SAFE SAMPLING VOLUME OF A SORBENT TUBE

Statement

A clean sorbent tube receives gas with a constant trace concentration c_in. Its mean retention volume is VR and it has N theoretical plates, with N > 4. For large N the outlet concentration c_out follows a Gaussian integral in the sampled volume V:

c_out/c_in ≈ Φ((V − VR)/σ), σ = VR/√N.

Here Φ(z) is the area under the standard normal density from −∞ to z. Stopping at

V_safe = VR (1 − 2/√N)

gives a final outlet fraction that tends to Φ(−2), or 2.28 percent, as N grows.

Premises: retention is linear, so the amount held is proportional to the local gas concentration. Temperature, pressure and VR are constant, and each plate is a well-mixed stage in equilibrium. Gas volumes refer to the conditions in the tube, and VR includes the gas held in the tube.

Setting

Hexane vapour in cleanroom air is collected on a carbon molecular sieve. The model tube has an assumed VR of 10000 cm³ and an assumed N of 100. All numerical results below belong to this model.

Wrong attempt (its answer is false)

1. Hexane leaves the tube after a mean retention volume VR.
2. Therefore no hexane reaches the outlet while V < VR, and c_out = 0 up to that point.
3. The safe sampling volume is therefore VR, here 10000 cm³. WRONG.

Symptom

The answer does not depend on N, so it should also hold for a single mixed stage. For N = 1 the mass balance is

VR dc_out/dV = c_in − c_out, with c_out = 0 at V = 0.

Its solution is c_out/c_in = 1 − exp(−V/VR). At V = VR the outlet already carries 63.2 percent of the inlet concentration, where the attempt promises zero.

Faulty line

Line 2 treats a mean as a minimum. Retention volumes that are spread about the mean VR must include values below VR. The molecules with those values leave early.

Mended derivation

Step 1: plate balance. Each of the N stages holds an amount (VR/N) c_k, where c_k is the gas concentration leaving stage k. With x = NV/VR and y_k = c_k/c_in, the balance is

dy_k/dx = y_(k−1) − y_k, y_0 = 1, y_k(0) = 0 for k ≥ 1.

The solution at the outlet is

y_N(x) = 1 − e^(−x) Σ x^j/j!, summed from j = 0 to N − 1.

Differentiation confirms it, since both sides of the balance equal

p_N(x) = x^(N−1) e^(−x)/(N−1)!.

This derivative is positive for x > 0, so the outlet concentration rises throughout sampling and is highest at the end.

Step 2: mean and spread. In a linear system the derivative of the step response is the response to a short pulse. Hence p_N is the distribution of retention volumes in units of VR/N. Its mean is N and its variance is N. In volume units the mean is VR and the standard deviation is σ = VR/√N.

Step 3: large N. Put z = (x − N)/√N. For fixed t < √N, the logarithm of the mean of e^(tz) over p_N is

−t√N − N ln(1 − t/√N) = t²/2 + t³/(3√N) + …

It tends to t²/2, the value for a standard normal variable. By the continuity theorem for moment-generating functions, the distribution of z tends to the standard normal one, so y_N tends to Φ(z).

Step 4: stopping point. At V = VR, z = 0 and the limiting outlet fraction is Φ(0) = 1/2. Choosing z = −2 gives V = VR − 2σ = VR(1 − 2/√N), which is the stated rule.

Step 4 is illustrated by the outlet fraction of the model tube plotted against the sampled volume, from the plate formula and from the Gaussian approximation, with VR = 10000 cm³ and N = 100 held fixed. Both curves are still close to zero at V_safe, but they rise steeply before VR and reach about one half there.

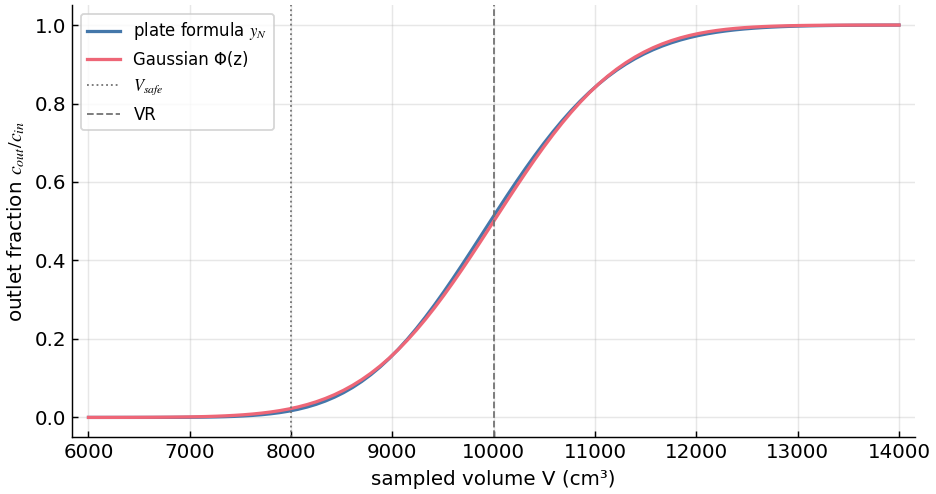

Size of the error

For the model tube V_safe is 8000 cm³. The wrong answer exceeds it by 2000 cm³, or 25.0 percent.

The fraction of all hexane fed that has escaped by the end of sampling is the average of y_N from 0 to x. Integration by parts, with s p_N(s) = N p_(N+1)(s), gives

L = y_N(x) − (N/x) y_(N+1)(x).

The finite-N plate formulas give:

Stop at V_safe: final outlet fraction 1.71 percent; hexane lost 0.065 percent.
Stop at VR: final outlet fraction 51.3 percent; hexane lost 3.99 percent.

The slip therefore raises the final outlet concentration by a factor of 30.0. If the collected mass is divided by the sampled volume, the inlet concentration is understated by the lost percentage. At this N the outlet fraction at V_safe lies below the Gaussian limit Φ(−2), and the fraction at VR lies above one half.